# Drain current and breakdown with parasitic bipolar feedback

**Statement.** In an n-channel silicon-on-insulator transistor, let $I_{ch}$ be the channel electron current entering the high-field region at the drain, $M$ the multiplication factor of that region, and $\beta$ the constant ratio of electron current injected by the source into the body and collected at the drain to the hole current that feeds the body. If all generated holes enter the body, the steady drain current is

$$I_D=\frac{M\,I_{ch}}{1-\beta(M-1)},\qquad \beta(M-1)<1 .$$

With $M=1/[1-(V/BV)^n]$, the current runs away at

$$V_R=BV\,(1+\beta)^{-1/n},$$

and below $V_R$ the drain current is $I_D=I_{ch}/[1-(V/V_R)^n]$.

**Conventions.** All currents are positive magnitudes. $V$ is the voltage across the high-field region, $BV$ the voltage at which $M$ diverges, and $n>0$ a constant. Electrons start the multiplication; no holes enter from the drain, and thermal generation is left out. $I_{ch}$ and $\beta$ do not depend on $V$ or on the body charge.

## Problem 1. Holes released by multiplication

An electron current $I_0$ enters the high-field region from the body side and leaves at the drain as $MI_0$. Show that the hole current returned to the body is $I_h=(M-1)I_0$.

**Solution.** In the steady state the total current is the same through every cross-section of the region.

- At the drain edge no holes enter, so the total is the electron current $MI_0$.
- At the body edge the total is the entering electron current $I_0$ plus the hole current $I_h$ that flows out into the body.

Equating the two gives

$$I_0+I_h=MI_0\quad\Rightarrow\quad I_h=(M-1)I_0 .$$

A direct count confirms this in a special case. Let electrons alone ionise, with a constant coefficient $a$ per unit length over a width $w$. Then $I_n(x)=I_0e^{ax}$ and $M=e^{aw}$, and the generated hole current is

$$\int_0^w a\,I_0e^{ax}\,dx=(e^{aw}-1)I_0=(M-1)I_0 .$$

## Problem 2. Closing the feedback loop

The holes of Problem 1 all enter the body, which acts as the base of a bipolar transistor with the source as emitter and the drain as collector. Show that $I_D=MI_{ch}/[1-\beta(M-1)]$.

**Solution.** The source answers the hole current $I_h$ with an electron current $\beta I_h$, which crosses the body and joins the channel current ahead of the high-field region. Two equations therefore hold together:

$$I_0=I_{ch}+\beta I_h,\qquad I_h=(M-1)I_0 .$$

Elimination of $I_h$ gives $I_0[1-\beta(M-1)]=I_{ch}$. With the loop gain

$$g=\beta(M-1),$$

the currents are

$$I_0=\frac{I_{ch}}{1-g},\qquad I_h=\frac{(M-1)I_{ch}}{1-g},\qquad I_D=MI_0=\frac{MI_{ch}}{1-g}.$$

The same result follows round by round. The channel current produces holes $(M-1)I_{ch}$, these call up electrons $gI_{ch}$, those call up $g^2I_{ch}$, and so on. For $g<1$,

$$I_0=I_{ch}(1+g+g^2+\dots)=\frac{I_{ch}}{1-g}.$$

The terminal currents balance. The source carries the channel current, the injected electron current and the hole current that the body loses:

$$I_{ch}+\beta I_h+I_h=I_{ch}\,\frac{1-g+(1+\beta)(M-1)}{1-g}=\frac{MI_{ch}}{1-g}=I_D .$$

## Problem 3. Why unit loop gain means runaway

Let $Q$ be the excess hole charge in the body, removed at the rate $Q/\tau$ with constant $\tau$. The source injects the electron current $\beta Q/\tau$. At $t=0$ a constant voltage with $M>1$ is applied and $Q=0$. Multiplication follows the current without delay, and displacement currents are left out. Show that a steady state is reached if $g<1$, and that $Q$ grows without bound if $g\ge1$.

**Solution.** Charge balance in the body equates the growth of $Q$ to generation minus removal:

$$\frac{dQ}{dt}=(M-1)\left(I_{ch}+\beta\frac{Q}{\tau}\right)-\frac{Q}{\tau}
=(M-1)I_{ch}-(1-g)\frac{Q}{\tau}.$$

For $g\ne1$ the solution with $Q(0)=0$ is

$$Q(t)=\frac{\tau(M-1)I_{ch}}{1-g}\left[1-e^{-(1-g)t/\tau}\right].$$

Three cases follow.

- **$g<1$:** the exponential decays with the time constant $\tau/(1-g)$. The removal current $Q/\tau$ tends to $(M-1)I_{ch}/(1-g)$, which is the $I_h$ of Problem 2.
- **$g=1$:** the balance reduces to $dQ/dt=(M-1)I_{ch}$, so $Q=(M-1)I_{ch}t$ grows linearly.
- **$g>1$:** the exponent is positive and $Q$ grows exponentially.

The drain current $M(I_{ch}+\beta Q/\tau)$ grows with $Q$ when $\beta>0$. Runaway therefore begins at $g=1$. For $g>1$ the steady-state formula gives a negative current, which the growing solution never approaches.

## Problem 4. The runaway voltage

Insert $M=1/[1-(V/BV)^n]$ for $0\le V<BV$. Show that runaway begins at $V_R=BV(1+\beta)^{-1/n}$, and write $I_D$ in terms of $V_R$.

**Solution.** Put $u=(V/BV)^n$. Then

$$M=\frac1{1-u},\qquad M-1=\frac{u}{1-u},\qquad g=\frac{\beta u}{1-u}.$$

For $\beta>0$ the loop gain rises steadily from 0 at $u=0$ and diverges as $u\to1$, so it passes through 1 once. The condition $g=1$ reads

$$\beta u=1-u\quad\Rightarrow\quad u=\frac1{1+\beta}\quad\Rightarrow\quad V_R=BV(1+\beta)^{-1/n}.$$

At this point $M=1+1/\beta$, which is finite: the loop runs away before the multiplication factor itself diverges.

The drain current becomes

$$I_D=\frac{I_{ch}/(1-u)}{1-\beta u/(1-u)}=\frac{I_{ch}}{1-(1+\beta)u}
=\frac{I_{ch}}{1-(V/V_R)^n}.$$

Feedback thus keeps the form of the multiplication law and replaces $BV$ by $V_R$. The runaway voltage does not depend on $I_{ch}$.

The last formula can be inverted for a design limit. If the drain current may exceed $I_{ch}$ by a fraction $\delta$, then $1-(V/V_R)^n=1/(1+\delta)$ and

$$V_\delta=V_R\left(\frac{\delta}{1+\delta}\right)^{1/n}.$$

## Problem 5. What a body tie does to the gain

A body tie removes a constant fraction $1-f$ of the holes. The remaining fraction $f$ is lost at the source junction or by recombination in the body, and it calls up electrons with the intrinsic gain $\beta_0$. Show that the earlier results hold with the effective gain $\beta=f\beta_0$, and find the tie current.

**Solution.** All generated holes still enter the body, but the current $fI_h$ drives the injection. The injected electron current is

$$\beta_0(fI_h)=(f\beta_0)I_h=\beta I_h .$$

This is the relation used in Problem 2, so $I_D$, $g$ and $V_R$ keep their forms with $\beta=f\beta_0$. The tie and source currents are

$$I_B=(1-f)I_h,\qquad I_S=I_{ch}+\beta I_h+fI_h,$$

and their sum is $I_{ch}+(1+\beta)I_h=I_D$, as in Problem 2. Compared with a floating body, for which $f=1$, the tie raises the runaway voltage by the factor

$$\frac{V_R(\text{tied})}{V_R(\text{floating})}=\left(\frac{1+\beta_0}{1+f\beta_0}\right)^{1/n}.$$

The factor exceeds 1 for $f<1$ and $\beta_0>0$. At fixed $\delta$, the limit $V_\delta$ rises by the same factor.

## Problem 6. A body-tied layout

A body-tied layout is represented by an effective gain $\beta$ = 0.1. The model device has the assumed parameters $BV$ = 4 V, $n$ = 4 and $I_{ch}$ = 0.2 mA. Its intrinsic gain with a floating body is assumed to be $\beta_0$ = 20. Find the runaway voltage, the drain current at 1.5, 3 and 3.8 V, and the voltage for a current excess $\delta$ = 0.1. Compare with the floating body.

**Solution.** The tied model device runs away at

$$V_R=BV(1+\beta)^{-1/n},$$

which is 3.91 V, or 0.976 of $BV$. The multiplication factor there is $1+1/\beta$ = 11.

All three voltages lie below $V_R$, so each has a steady state:

| $V$ (V) | $M$ | $g=\beta(M-1)$ | $I_D/I_{ch}$ | $I_D$ (mA) | settling time $/\tau$ |
|---|---|---|---|---|---|
| 1.5 | 1.02 | 0.00202 | 1.02 | 0.204 | 1.00 |
| 3 | 1.46 | 0.0463 | 1.53 | 0.307 | 1.05 |
| 3.8 | 5.39 | 0.439 | 9.61 | 1.92 | 1.78 |

The settling time is the time constant $\tau/(1-g)$ of Problem 3.

**Current through the tie.** The fraction of holes left to the source path is $f=\beta/\beta_0$ = 0.00500. At 3 V the generated hole current is $I_h=(M-1)I_D/M$ = 0.0971 mA. Of this, $I_B=(1-f)I_h$ = 0.0966 mA leaves through the tie. The source carries the rest of the drain current, $I_S=I_D-I_B$ = 0.210 mA.

**Floating body.** With $f=1$ the gain is $\beta_0$, and runaway begins at 1.87 V. At 1.5 V the loop gain is 0.403 and the drain current is 0.342 mA, against 0.204 mA with the tie. At 3 V the floating model device is beyond its runaway voltage and has no steady state, while the tied one has.

**Design limit.** For $\delta$ = 0.1 the allowed voltage is 2.14 V with the tie and 1.03 V without it. The tie raises this limit and the runaway voltage by the common factor 2.09.

These values belong to the model device with its assumed $BV$, $n$, $I_{ch}$ and $\beta_0$. The ratio $V_R/BV=(1+\beta)^{-1/n}$ depends on the effective gain and on $n$ alone.

The runaway voltage stays close to $BV$ while the effective gain is small and falls steadily as the gain grows, less steeply for larger $n$. The curves show $V_R/BV$ against $\beta$ for three fixed values of $n$, including the model device's $n$ = 4. The vertical lines mark its effective gain with the tie, $\beta$ = 0.1, and with a floating body, $\beta$ = 20.

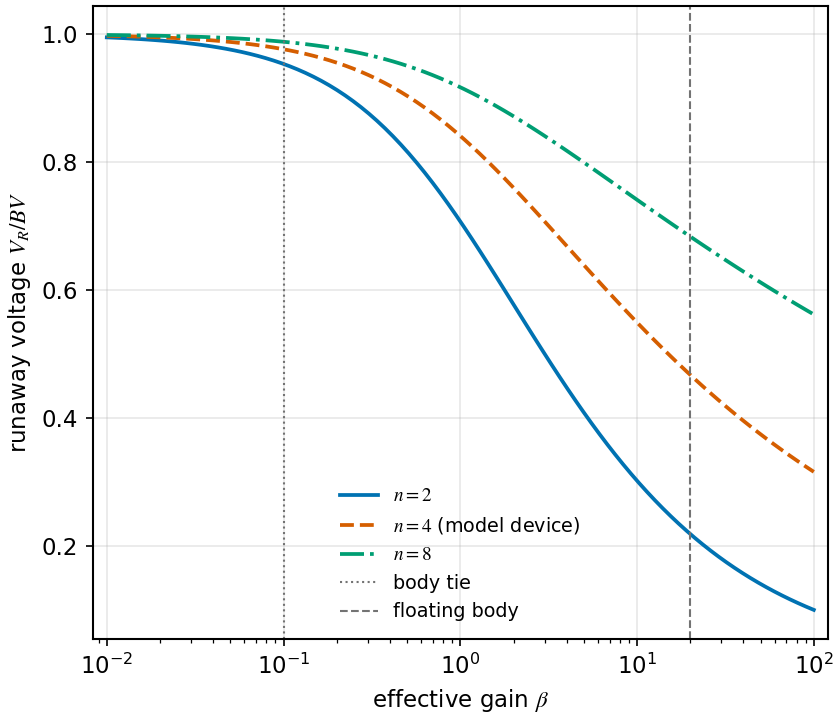

